# CPA conductivity of a disordered Ag–Au line in a one-band model

## Problem

A straight metal line consists of a random alloy in which half of the sites carry Ag and half carry Au. The alloy is treated as a one-band model: every site has one orbital, the hopping does not depend on which atoms occupy the sites, and only the site energy is random (diagonal disorder). Site occupations are uncorrelated. There is one electron per site, and the temperature tends to zero.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| half-width of the band without disorder | $w$ | 5 eV | assumed |
| difference of the Ag and Au site energies | $\delta$ | 1 eV | assumed |
| velocity at the band centre | $v_m$ | 7 × 10⁵ m/s | assumed |
| volume per site | $\Omega$ | 17 Å³ | assumed |
| length of the line | $L$ | 10 µm | given |
| width of the line | $b$ | 100 nm | given |
| thickness of the line | $d$ | 50 nm | given |

The site energies are $\pm\delta/2$, measured from their mean. With $N$ sites, $V=N\Omega$ and $v_x=\hbar^{-1}\partial\varepsilon_k/\partial k_x$, two sums over the band are modelled by assumed functions for $|\varepsilon|\le w$:

$$D(\varepsilon)=\frac1N\sum_k\delta(\varepsilon-\varepsilon_k)=\frac{2}{\pi w^2}\sqrt{w^2-\varepsilon^2},$$

$$\frac1N\sum_k v_x^2\,\delta(\varepsilon-\varepsilon_k)=v_m^2\Big(1-\frac{\varepsilon^2}{w^2}\Big)D(\varepsilon).$$

$D$ counts states per site and per spin. The band obeys $\varepsilon_{-k}=\varepsilon_k$.

1. Derive the conductivity in the coherent-potential approximation (CPA).
2. Find the self-energy at the Fermi level and the lifetime $\tau$.
3. Find the resistivity and the resistance of the line, taking the bulk conductivity throughout its cross-section.
4. Repeat the resistivity for a second model alloy with an assumed $\delta$ of 4 eV and all other parameters unchanged. Compare both alloys with the Boltzmann result.

## Solution

### 1a. From Kubo–Greenwood to averaged Green functions

For non-interacting electrons with two spin directions, the Kubo–Greenwood formula reads

$$\sigma=\frac{2\pi\hbar e^2}{V}\int dE\Big(-\frac{\partial f}{\partial E}\Big)\big\langle\mathrm{Tr}\,[v_x\,\delta(E-H)\,v_x\,\delta(E-H)]\big\rangle .$$

Angle brackets denote the average over site occupations. The velocity operator contains only hopping, because site energies commute with position. It is therefore not random.

Let $\mathcal G(z)=(z-H)^{-1}$. Then $\delta(E-H)=-\frac1\pi\,\mathrm{Im}\,\mathcal G(E+i\eta)$ for $\eta\to0^+$, where Im stands for $[\mathcal G(E+i\eta)-\mathcal G(E-i\eta)]/2i$. The volume is taken to infinity before $\eta$ goes to zero. The task is to average products $\mathcal G v_x\mathcal G'$, with each energy argument equal to $E+i\eta$ or $E-i\eta$.

### 1b. The CPA

The effective medium has a site-diagonal self-energy $\Sigma(z)$ and the Green function

$$G(k,z)=\frac{1}{z-\varepsilon_k-\Sigma(z)},\qquad F(z)=\frac1N\sum_kG(k,z).$$

An atom of energy $\epsilon_i$ in this medium scatters with

$$t_i=\frac{\epsilon_i-\Sigma}{1-(\epsilon_i-\Sigma)F}.$$

The CPA condition is $\langle t\rangle=0$. The Green function at a site occupied by atom $i$ is $F_i=F(1+Ft_i)$, or $1/F_i=1/F+\Sigma-\epsilon_i$, so the condition is equivalent to $\langle F_i\rangle=F$.

### 1c. Why the vertex correction vanishes

Write $\mathcal G=G+GTG$ with $T=\sum_nQ_n$ and $Q_n=t_n(1+G\sum_{m\ne n}Q_m)$. The CPA averages $t_n$ independently of the scattering from other sites, so $\langle T\rangle=0$ and

$$\langle\mathcal G v_x\mathcal G'\rangle=Gv_xG'+G\,\Gamma\,G',\qquad \Gamma=\langle T\,Gv_xG'\,T'\rangle .$$

In $\Gamma$ the outermost scatterings on the left and on the right must occur at the same site; otherwise a factor $\langle t\rangle=0$ appears. Hence $\Gamma=\sum_n|n\rangle\gamma\langle n|$ with

$$\gamma=\langle tt'\rangle\Big[(Gv_xG')_{nn}+\gamma\sum_{m\neq n}G_{nm}G'_{mn}\Big].$$

The first term in the bracket is $\frac1N\sum_k v_x(k)\,G(k)\,G'(k)$. Since $v_x$ is odd in $k$ and both Green functions are even, it is zero.

What remains is a homogeneous equation for $\gamma$. It gives $\gamma=0$ if the factor multiplying $\gamma$ on the right has modulus below 1. Define $\lambda=\langle|t|^2\rangle$, $A=\frac1N\sum_k|G(k)|^2$ and $\Delta=-\mathrm{Im}\,\Sigma(E+i\eta)>0$. By the Cauchy–Schwarz inequality, the modulus is at most $\lambda(A-|F|^2)$.

To evaluate this bound, take the imaginary part of $\langle F_i\rangle=F$. With $\langle|F_i|^2\rangle=|F|^2(1+\lambda|F|^2)$,

$$\mathrm{Im}F=(1+\lambda|F|^2)(\mathrm{Im}F+\Delta|F|^2).$$

The definition of $F$ gives $\mathrm{Im}F=-(\eta+\Delta)A$. Inserting it yields

$$\lambda(A-|F|^2)=1-\frac{\lambda\eta A}{\Delta}<1 .$$

Thus $\gamma=0$ for every $\eta>0$, and it stays zero in the limit $\eta\to0^+$. The order matters: at $\eta=0$ the bound equals 1, and the homogeneous equation alone would no longer fix $\gamma$.

The average of the product is now the product of the averages:

$$\boxed{\sigma=\frac{2e^2\hbar}{\pi V}\int dE\Big(-\frac{\partial f}{\partial E}\Big)\sum_kv_x^2\,[\mathrm{Im}\,G(k,E)]^2}$$

Here $G(k,E)$ is the retarded function.

### 1d. The Boltzmann limit

The squared imaginary part is

$$[\mathrm{Im}\,G]^2=\frac{\Delta^2}{[(E-\mathrm{Re}\Sigma-\varepsilon_k)^2+\Delta^2]^2}.$$

Its integral over $\varepsilon_k$ from $-\infty$ to $\infty$ is $\pi/(2\Delta)$. For $\Delta\to0$ it acts on smooth functions of $\varepsilon_k$ as $\frac{\pi}{2\Delta}\,\delta(E-\mathrm{Re}\Sigma-\varepsilon_k)$. The conductivity becomes

$$\sigma_B=\frac{2e^2}{V}\int dE\Big(-\frac{\partial f}{\partial E}\Big)\sum_kv_x^2\,\tau\,\delta(E-\mathrm{Re}\Sigma-\varepsilon_k),\qquad \tau=\frac{\hbar}{2|\mathrm{Im}\Sigma|}.$$

This is the Boltzmann form with lifetime $\tau$.

### 2. Self-energy at the Fermi level

The site energies $\pm\delta/2$ are equally frequent and $D$ is even, so the averaged density of states is even in $E$. One electron per site fills half of the states, which puts the Fermi level at $E=0$.

For the assumed $D$, the function $F$ satisfies $1/F=z-\Sigma-w^2F/4$. The CPA condition becomes

$$F=\Big\langle\frac{1}{z-w^2F/4-\epsilon_i}\Big\rangle .$$

At $z\to i0^+$ set $F=-4ig/w^2$ with $g>0$. The average gives

$$\frac{4g}{w^2}=\frac{g}{g^2+\delta^2/4}\quad\Rightarrow\quad g=\tfrac12\sqrt{w^2-\delta^2},$$

which requires $\delta<w$. Then $\Sigma=-w^2F/4-1/F=ig-iw^2/(4g)=-i\Delta$, with

$$\Delta=\frac{\delta^2}{2\sqrt{w^2-\delta^2}} .$$

As a check, the golden rule for weak disorder gives $\hbar/\tau=2\pi\cdot\frac14\delta^2D(0)=\delta^2/w$. This agrees with $2\Delta$ to leading order in $\delta$.

For the Ag–Au model:

- $\Delta$ = (1 eV)² / [2 √((5 eV)² − (1 eV)²)] = 0.102 eV
- $\tau=\hbar/(2\Delta)$ = (6.58 × 10⁻¹⁶ eV s) / (2 × 0.102 eV) = 3.22 × 10⁻¹⁵ s

### 3. Conductivity, resistivity and line resistance

At zero temperature $-\partial f/\partial E$ is a delta function at $E=0$. The sum over $k$ becomes an integral over the band:

$$\sigma=\frac{2e^2\hbar}{\pi\Omega}\,\frac{2v_m^2}{\pi w^4}\int_{-w}^{w}d\varepsilon\,\frac{(w^2-\varepsilon^2)^{3/2}\,\Delta^2}{(\varepsilon^2+\Delta^2)^2}.$$

Let $W=\sqrt{w^2+\Delta^2}$ and start from

$$\int_{-w}^{w}\frac{d\varepsilon}{(\varepsilon^2+\Delta^2)\sqrt{w^2-\varepsilon^2}}=\frac{\pi}{\Delta W}.$$

Using $w^2-\varepsilon^2=W^2-(\varepsilon^2+\Delta^2)$ twice gives

$$J(\Delta)=\int_{-w}^{w}d\varepsilon\,\frac{(w^2-\varepsilon^2)^{3/2}}{\varepsilon^2+\Delta^2}=\pi\Big(\frac{W^3}{\Delta}-\Delta^2-\frac{3w^2}{2}\Big).$$

The integral in $\sigma$ equals $-\frac{\Delta}{2}\,\frac{dJ}{d\Delta}$. With $u=\Delta/w$ the result is

$$\sigma=\sigma_B\,R(u),\qquad \sigma_B=\frac{2e^2\hbar v_m^2}{\pi\Omega w\Delta},\qquad R(u)=(1-2u^2)\sqrt{1+u^2}+2u^3 .$$

For small $u$, $R=1-\frac32u^2+\dots$, so the first correction lowers the conductivity. The prefactor $\sigma_B$ is the Boltzmann result $2e^2D(0)v_m^2\tau/\Omega$.

**Units.** $e^2\hbar v_m^2/(\Omega w\Delta)$ has the unit C² (J s)(m²/s²)/(m³ J²) = C²/(J s m) = S/m.

For the Ag–Au model:

- $u$ = 0.102 eV / 5 eV = 0.0204
- $\sigma_B$ = 3.79 × 10⁶ S/m
- $1-R$ = 6.08 × 10⁻⁴
- $\sigma$ = 3.79 × 10⁶ S/m
- $\rho=1/\sigma$ = 2.64 × 10⁻⁷ Ω m

The resistance of the line is $\rho L/(bd)$:

(2.64 × 10⁻⁷ Ω m) × (1.00 × 10⁻⁵ m) / [(1.00 × 10⁻⁷ m) × (5.00 × 10⁻⁸ m)] = **528 Ω**.

### 4. The second model alloy

The same formulas with the larger $\delta$ give:

| Quantity | Ag–Au model | Second model |
|---|---|---|
| $\delta$ (eV) | 1 | 4 |
| $\Delta$ (eV) | 0.102 | 2.67 |
| $\tau$ (s) | 3.22 × 10⁻¹⁵ | 1.23 × 10⁻¹⁶ |
| $\rho$ from Boltzmann (Ω m) | 2.64 × 10⁻⁷ | 6.89 × 10⁻⁶ |
| $\rho$ from the CPA (Ω m) | 2.64 × 10⁻⁷ | 8.70 × 10⁻⁶ |
| $R=\sigma/\sigma_B$ | 0.99939 | 0.79200 |

Both resistivity rows use the CPA value of $\Delta$. They differ in how the $k$ sum is done: Boltzmann takes the velocity and the density of states at the band centre, while the full formula averages them over the width of the squared spectral function. In this model both quantities are largest at the centre, and $R$ is below 1 in both alloys.

The CPA and Boltzmann resistivities nearly coincide at small $\delta$ and separate as $\delta$ grows, with the CPA curve rising more steeply. Both are plotted against $\delta$ at fixed $w$ = 5 eV, $v_m$ = 7 × 10⁵ m/s and $\Omega$ = 17 Å³, and the vertical lines mark the two model alloys.

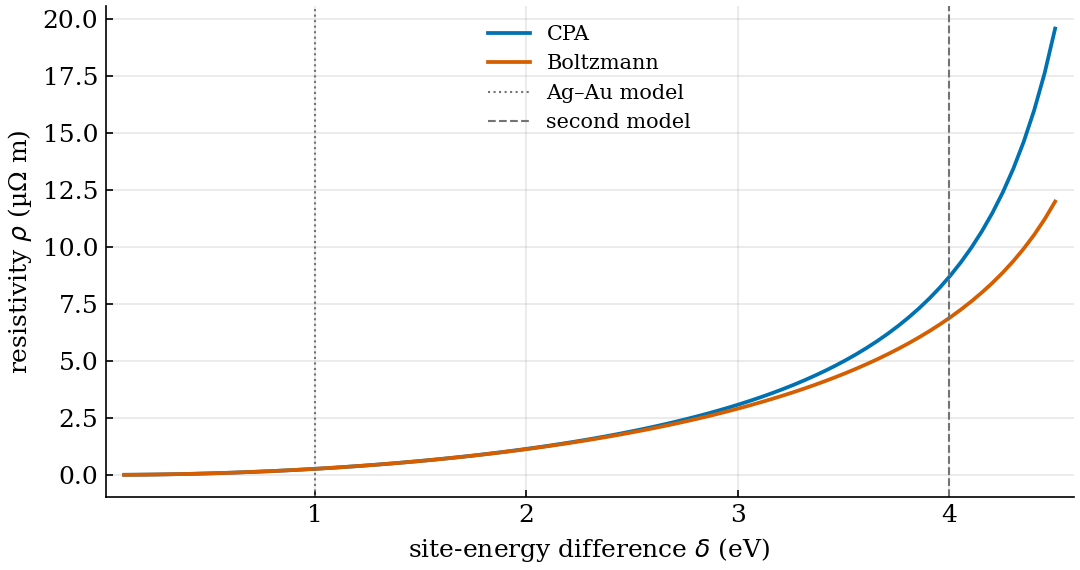

**Result.** The one-band Ag–Au model has a resistivity of 2.64 × 10⁻⁷ Ω m and a line resistance of 528 Ω. These values follow from the assumed band parameters and belong to the model. The premises are diagonal disorder, uncorrelated occupations, an inversion-symmetric band, the CPA, one electron per site and zero temperature.